\section*{Decay of a stored one in a long-channel 3T cell}

\textbf{Lecturer:} Here is the problem. A 3T gain cell stores a one as a positive voltage $V$ on a node of constant capacitance $C$. An n-channel write transistor connects the node to the write bitline. During the hold time the bitline and the p-type body stay at 0 V, and the gate stays at a fixed bias that keeps the channel in weak inversion. The channel is long, so the node voltage changes neither the barrier at the bitline end nor the channel length. The write transistor is the sole leakage path. The data are:
\begin{itemize}
\item temperature 70 $^\circ$C, node capacitance $C=50$ fF;
\item initial voltage $V_0=1.0$ V, taken after the word line has settled at its hold level;
\item lowest voltage that still reads as a one, $V_1=0.45$ V;
\item assumed saturated off current of the model transistor, $I_0=0.5$ pA;
\item assumed constant subthreshold slope factor, $n=1.4$.
\end{itemize}
The tasks are:
\begin{itemize}
\item[(a)] Derive $V(t)$.
\item[(b)] Find the time $t_1$ at which the node reaches $V_1$.
\item[(c)] Find the time in which the voltage halves, once starting from $V_0$ and once starting from $V_s=2$ mV.
\item[(d)] The cell must hold its one for 400 ms. Find the largest allowed $I_0$ and the change of gate bias that produces it.
\end{itemize}

\textbf{Student:} Part (b) takes one line. The charge to lose is $C(V_0-V_1)$, the current is $I_0$, and I divide. Why derive anything?

\textbf{Lecturer:} Your division assumes that the current equals $I_0$ at every voltage on the way down. At $V=0$ both ends of the channel are at the same potential, and the current is zero. So the current depends on $V$, and you need to know where that dependence sets in.

\subsection*{The current}

\textbf{Student:} Then where does the current come from, if the transistor is off?

\textbf{Lecturer:} From diffusion. In weak inversion the mobile electrons are too few to affect the electrostatics, which is our premise here. Gate and body then fix the surface potential, and it is the same all along the channel. With no lateral field there is no drift.

Let $y$ run from the bitline end, $y=0$, to the node end, $y=L$. Let $N(y)$ be the number of channel electrons per area, and define the thermal voltage
\begin{equation}
v=\frac{kT}{q},
\end{equation}
where $q$ is the positive elementary charge. Write $N_S$ for the density at a channel end whose contact is at 0 V. A contact at voltage $V$ has its electron Fermi level lower by $qV$, so Boltzmann statistics give
\begin{equation}
N(0)=N_S,\qquad N(L)=N_S\,e^{-V/v}.
\end{equation}

\textbf{Student:} That fixes the ends. What about the middle?

\textbf{Lecturer:} We take the channel to be in steady state at each instant, without recombination. The electron flux is then the same at every $y$. With a constant diffusion coefficient $D$, a constant flux means a constant slope, so $N(y)$ is a straight line. Electrons diffuse from the bitline to the node, and the conventional current $I$ runs from the node to the bitline. For channel width $W$,
\begin{equation}
I=qWD\,\frac{N(0)-N(L)}{L}=I_0\left(1-e^{-V/v}\right),\qquad I_0=\frac{qWDN_S}{L}.
\end{equation}

\textbf{Student:} So $I_0$ is the value that the current approaches when $V$ is much larger than $v$.

\textbf{Lecturer:} Yes, and that is the meaning of ``saturated''. The long-channel premise enters here too: $N_S$ and $L$ do not depend on $V$, so $I_0$ is a constant.

\subsection*{Part (a): the decay law}

\textbf{Lecturer:} The node loses charge at the rate $I$:
\begin{equation}
C\,\frac{dV}{dt}=-I_0\left(1-e^{-V/v}\right).
\end{equation}

\textbf{Student:} That is nonlinear. I would hand it to a numerical solver.

\textbf{Lecturer:} Multiply both sides by $e^{V/v}$ first:
\begin{equation}
C\,e^{V/v}\,\frac{dV}{dt}=-I_0\left(e^{V/v}-1\right).
\end{equation}
By the chain rule the left side is $Cv$ times the time derivative of $e^{V/v}$, and subtracting 1 inside the derivative changes nothing. With $u=e^{V/v}-1$ we have
\begin{equation}
\frac{du}{dt}=-\frac{u}{\tau},\qquad \tau=\frac{Cv}{I_0}.
\end{equation}

\textbf{Student:} So $u$ decays exponentially, although $V$ does not.

\textbf{Lecturer:} Right. Insert the initial value and you have the closed law,
\begin{equation}
e^{V/v}-1=\left(e^{V_0/v}-1\right)e^{-t/\tau},
\end{equation}
or, solved for the voltage,
\begin{equation}
V(t)=v\ln\!\left[1+\left(e^{V_0/v}-1\right)e^{-t/\tau}\right].
\end{equation}

\textbf{Student:} If I take $V$ much smaller than $v$, then $\ln(1+u)\approx u$, and I get
\begin{equation}
V\approx v\left(e^{V_0/v}-1\right)e^{-t/\tau}.
\end{equation}
The prefactor ought to be $V_0$. Here it is exponentially larger. Something is wrong.

\textbf{Lecturer:} The prefactor is what you get by extending the tail back to $t=0$, where the approximation $u\ll 1$ does not hold when $V_0$ is much larger than $v$. Absorb it into a time instead. Define
\begin{equation}
t_0=\tau\ln\!\left(e^{V_0/v}-1\right),\qquad\text{so that}\qquad V(t)=v\ln\!\left[1+e^{(t_0-t)/\tau}\right].
\end{equation}
For $t_0-t\gg\tau$ the exponential dominates the 1, and $V\approx v(t_0-t)/\tau=I_0(t_0-t)/C$, a straight line of slope $-I_0/C$. For $t-t_0\gg\tau$ the logarithm gives $V\approx v\,e^{-(t-t_0)/\tau}$, an exponential with time constant $\tau$. At $t=t_0$ the voltage is $v\ln 2$.

\subsection*{Part (b): time to the read limit}

\textbf{Student:} Now numbers, with units, please.

\textbf{Lecturer:} The absolute temperature is $T=(70+273.15)\,\mathrm{K}=343.15\,\mathrm{K}$. The thermal voltage is
\begin{equation}
v=\left(0.08617\,\mathrm{mV/K}\right)\left(343.15\,\mathrm{K}\right)=29.57\,\mathrm{mV}.
\end{equation}
For the time constant, note that 1 fF V is 1 fC, and that 1 fC divided by 1 pA is 1 ms:
\begin{equation}
\tau=\frac{(50\,\mathrm{fF})(0.02957\,\mathrm{V})}{0.5\,\mathrm{pA}}=2.957\,\mathrm{ms}.
\end{equation}
Solve the closed law for the time at which $V=V_1$:
\begin{equation}
t_1=\tau\ln\frac{e^{V_0/v}-1}{e^{V_1/v}-1}.
\end{equation}

\textbf{Student:} Those exponentials will be awkward on a calculator.

\textbf{Lecturer:} Then take $e^{V_0/v}$ out of the numerator and $e^{V_1/v}$ out of the denominator:
\begin{equation}
t_1=\frac{C(V_0-V_1)}{I_0}+\tau\ln\frac{1-e^{-V_0/v}}{1-e^{-V_1/v}}.
\end{equation}
The first term is your one-line estimate. It equals
\begin{equation}
\frac{(50\,\mathrm{fF})(0.550\,\mathrm{V})}{0.5\,\mathrm{pA}}=55.00\,\mathrm{ms}.
\end{equation}
In the second term the exponents are $V_0/v=33.82$ and $V_1/v=15.22$, and the term amounts to 0.727 ns. So
\begin{equation}
t_1=55.00\,\mathrm{ms}.
\end{equation}

\textbf{Student:} You spent a page to correct my answer by 0.727 ns!

\textbf{Lecturer:} The page tells you why the correction has that size. It is set by $e^{-V_1/v}$, so it depends on where you stop. Follow the node further down and compare your straight line $V_0-I_0t/C$ with the closed law:

\begin{center}
\begin{tabular}{rrr}
$t$ (ms) & closed law (mV) & straight line (mV)\\
\hline
30 & $700.00$ & $700.00$\\
90 & $100.99$ & $100.00$\\
98 & $32.16$ & $20.00$\\
110 & $0.99$ & $-100.00$
\end{tabular}
\end{center}

\textbf{Student:} The last row of my column is negative.

\textbf{Lecturer:} A constant current keeps pulling after the node is empty. The diffusion current stops at $V=0$, so the closed law stays positive. The change of regime sits at $t_0=100.0$ ms, where the node is at $v\ln 2=20.5$ mV.

\textbf{Student:} Let me try the opposite shortcut. Near $V=0$ the current is $I_0V/v$, which is a resistor $v/I_0$. With that resistor the whole decay is exponential, and the time to $V_1$ is $\tau\ln(V_0/V_1)$.

\textbf{Lecturer:} Put in the numbers:
\begin{equation}
\tau\ln\frac{V_0}{V_1}=(2.957\,\mathrm{ms})\,\ln\frac{1.0\,\mathrm{V}}{0.45\,\mathrm{V}}=2.36\,\mathrm{ms}.
\end{equation}
This is too short by a factor of 23.3. The resistor would carry $I_0V_0/v$ at the start, which is 33.8 times the current that the transistor can supply.

The closed law follows your straight line past the read limit and bends away from it only near the bottom, while the resistor curve drops below the limit almost at once. The plot shows the node voltage against time for all three, with $V_0=1.0$ V, $C=50$ fF, $I_0=0.5$ pA and a temperature of 70 $^\circ$C held fixed.

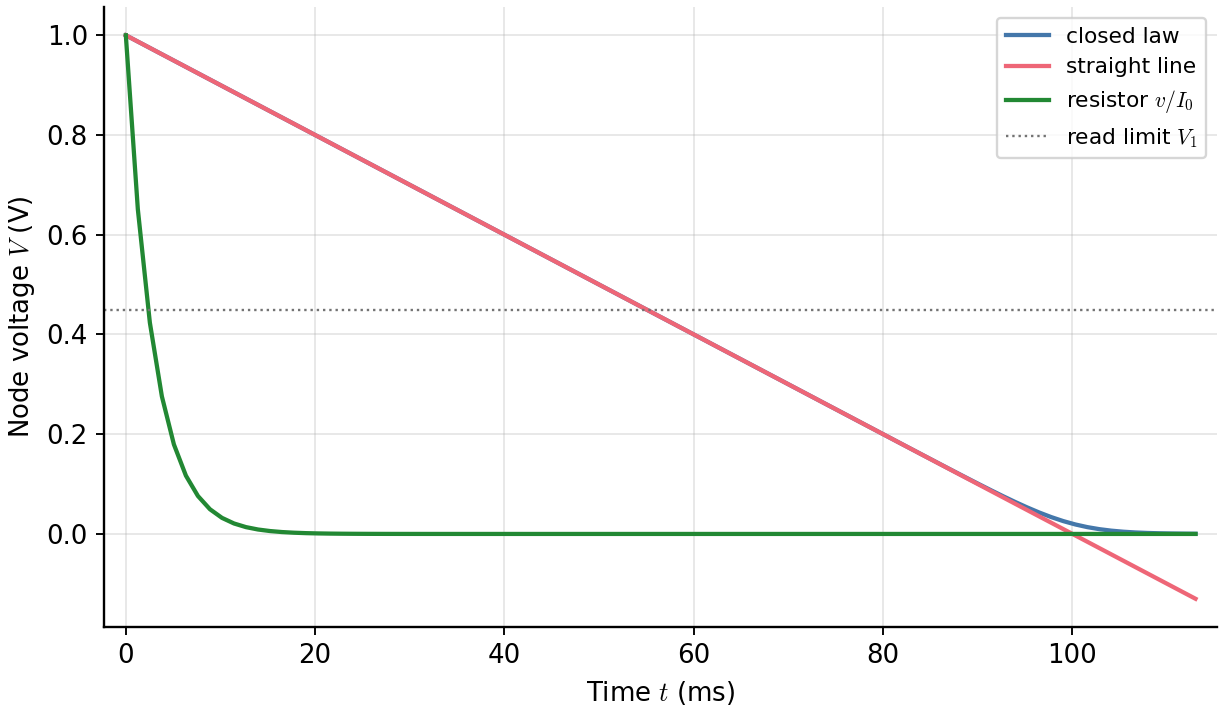

\textbf{Student:} Is the resistor time good for anything, then?

\textbf{Lecturer:} It gives you a check on $t_1$. Write the decay time as an integral over $x=V/v$:
\begin{equation}
t_1=\tau\int_{V_1/v}^{V_0/v}\frac{dx}{1-e^{-x}},\qquad \frac{1}{1-e^{-x}}=1+\frac{1}{e^x-1}.
\end{equation}
For $x>0$ we have $e^x-1>x$, so the last fraction lies between 0 and $1/x$. Integrate the bounds:
\begin{equation}
\frac{C(V_0-V_1)}{I_0}<t_1<\frac{C(V_0-V_1)}{I_0}+\tau\ln\frac{V_0}{V_1}.
\end{equation}
The straight-line time is a lower bound, and the sum of your two shortcuts is an upper bound. Here the upper bound is 57.4 ms, and our $t_1$ lies between the two.

\textbf{Student:} One more objection. You hold the bitline at 0 V throughout. Suppose that it carries data for other cells and rises now and then.

\textbf{Lecturer:} Let it be at $V_B\ge 0$, with the gate and body unchanged. The density at the bitline end becomes $N_Se^{-V_B/v}$, and the current out of the node becomes
\begin{equation}
I=I_0\left(e^{-V_B/v}-e^{-V/v}\right)\le I_0\left(1-e^{-V/v}\right).
\end{equation}
At each node voltage the loss is no faster than before. A node that starts at the same $V_0$ therefore never falls below the closed law. Among bitline levels of 0 V and above, 0 V is the worst case for a stored one, and $t_1$ is a lower bound on the hold time.

\subsection*{Part (c): halving times}

\textbf{Student:} Why ask for halving times? An exponential has one halving time, and a straight line has none worth naming.

\textbf{Lecturer:} That difference lets one formula show both regimes. Start at any voltage $V$ and stop at $V/2$. The law depends on the starting value and the elapsed time alone, so
\begin{equation}
t_{1/2}(V)=\tau\ln\frac{e^{V/v}-1}{e^{V/(2v)}-1}.
\end{equation}
The numerator is a difference of squares, $\left(e^{V/(2v)}-1\right)\left(e^{V/(2v)}+1\right)$. One factor cancels:
\begin{equation}
t_{1/2}(V)=\tau\ln\!\left(1+e^{V/(2v)}\right).
\end{equation}

\textbf{Student:} For large $V$ the 1 drops out, and I get $\tau V/(2v)=CV/(2I_0)$. That is half the charge divided by the saturated current.

\textbf{Lecturer:} And for small $V$ the exponential tends to 1, so the halving time tends to $\tau\ln 2$, whatever the starting voltage. From $V_0=1.0$ V,
\begin{equation}
t_{1/2}(V_0)=(2.957\,\mathrm{ms})\ln\!\left(1+e^{16.91}\right)=50.0\,\mathrm{ms},
\end{equation}
and from $V_s=2$ mV,
\begin{equation}
t_{1/2}(V_s)=(2.957\,\mathrm{ms})\ln\!\left(1+e^{0.03382}\right)=2.10\,\mathrm{ms}.
\end{equation}

\textbf{Student:} But $\tau\ln 2$ is 2.05 ms. The second value misses it.

\textbf{Lecturer:} By 2.5\%. To first order in $V/v$, the halving time is $\tau\left[\ln 2+V/(4v)\right]$. The relative excess is therefore $V/(4v\ln 2)$, and it vanishes in proportion to the starting voltage.

\subsection*{Part (d): meeting the hold time}

\textbf{Student:} For 400 ms I would scale the current by $t_1$ over the required time. Or does the nonlinearity spoil that?

\textbf{Lecturer:} It does not. In the closed law $I_0$ and $t$ enter through their product, so for fixed $C$, $v$, $V_0$ and $V_1$ the hold time is inversely proportional to $I_0$. With the required time $t_r=400$ ms,
\begin{equation}
I_{\max}=I_0\,\frac{t_1}{t_r}=(0.5\,\mathrm{pA})\,\frac{55.00\,\mathrm{ms}}{400\,\mathrm{ms}}=68.75\,\mathrm{fA}.
\end{equation}

\textbf{Student:} And the gate has to go down, since fewer electrons should cross. By how much?

\textbf{Lecturer:} The density $N_S$ is proportional to $e^{\psi/v}$, where $\psi$ is the surface potential relative to the body. The slope factor is defined by $d\psi/dV_G=1/n$, with $V_G$ the gate voltage. With $n$ constant, a change $\Delta V_G$ multiplies $N_S$, and with it $I_0$, by $e^{\Delta V_G/(nv)}$. Set the new current equal to $I_{\max}$:
\begin{equation}
\Delta V_G=-nv\ln\frac{I_0}{I_{\max}}=-(1.4)(29.57\,\mathrm{mV})\ln(7.273)=-82.1\,\mathrm{mV}.
\end{equation}

\textbf{Student:} Wait. A lower word line pulls the node down through the gate overlap capacitance. Then $V_0$ is lower too, and your scaling fails.

\textbf{Lecturer:} The statement defines $V_0$ after the word line has settled at its hold level. The scaling therefore requires that the node still starts from 1.0 V at the new level. If the extra swing lowers the start by $\delta$, put $V_0-\delta$ into the formula for $t_1$ and solve again for the current. The closed law itself is unchanged.

\textbf{Student:} Then let me collect the results. The node reaches 0.45 V after 55.00 ms. Its voltage halves in 50.0 ms from the top and in 2.10 ms from 2 mV. To hold for 400 ms, the off current may be at most 68.75 fA, which takes a gate bias lower by 82.1 mV.

\textbf{Lecturer:} Those are the model's answers for the assumed $I_0$ and $n$. They rest on a constant capacitance, a long channel in weak inversion, a bitline at 0 V, and no leakage path besides the write transistor.